A semiconductor with a small gap $E_g$ may become unstable to spontaneous electron–hole pairing. In a mean-field model with parabolic bands, fixed screening and zero temperature, this can be tested by repetition. Take a trial pairing field $\Delta_k$, divide it at each momentum $k$ by the energy cost of a pair, sum the results weighted by the Coulomb attraction, and feed the new field back in.

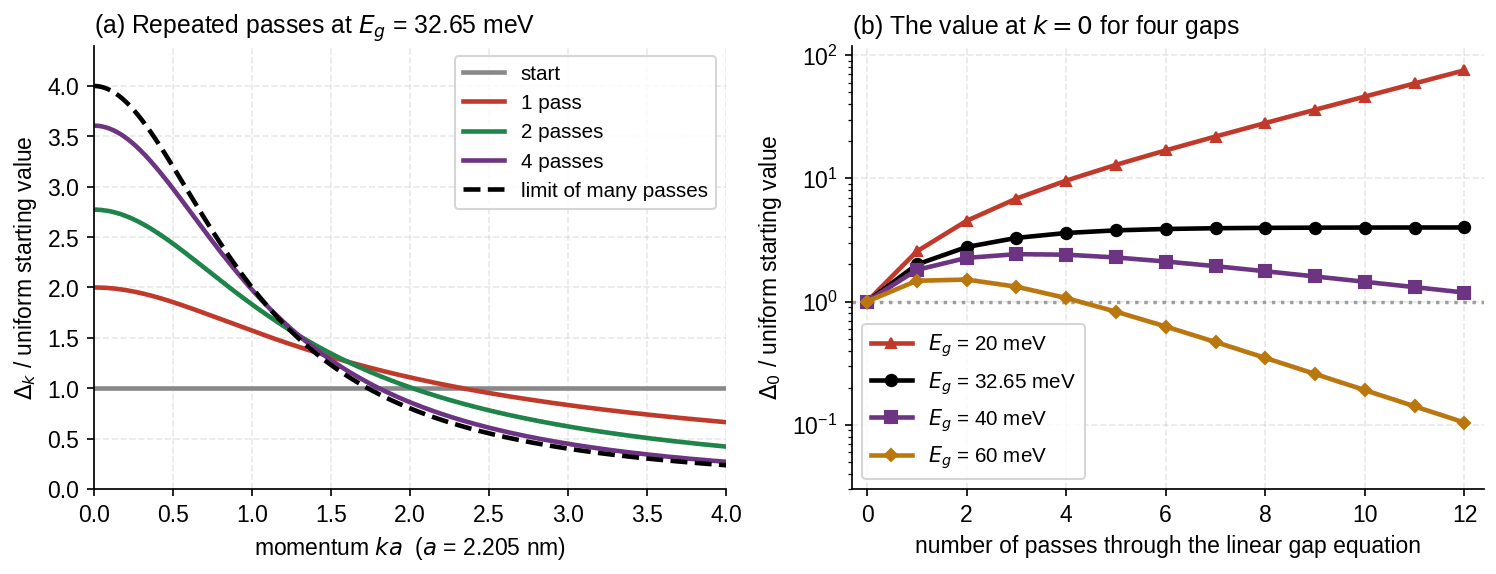

**Examiner:** In (b), judge the 40 meV gap from the first three passes.

**Student:** The purple squares climb well above the dotted line. The field grows, so this semiconductor is unstable.

**Examiner:** Keep following them to the right.

**Student:** They turn over and settle into a steady decline. Pairing dies out, then. Yet at the last pass they are still above the line, so the test must be the slope of the tail, not the height.

**Examiner:** What caused the early climb? Use (a).

**Student:** The flat start has the wrong shape. Passes raise the field at small momentum and lower it at large momentum, until it reaches the dashed profile. At this gap, that profile reproduces itself exactly. The black plateau in (b) is just the height of the dashed peak: all that rise was reshaping.

**Examiner:** Now extract a number from the red triangles.

**Student:** From pass 8 to pass 12 they go from about 28 to 75, a factor of 2.7. Per pass that is $2.7^{1/4}\approx1.28$.

**Examiner:** In theory, the settled factor is $\sqrt{E_B/E_g}$, where $E_B$ is the exciton binding energy.

**Student:** Then $E_B\approx20\times1.28^2\approx33$ meV, which matches the gap of the black points. Pairing sets in where creating an exciton costs no energy.

**Examiner:** And if you began with a different positive field?

**Student:** The early passes would look different, and the tail would sit higher or lower. Its slope would stay, because only $E_g$ sets that here. Extra passes merely let the slope show.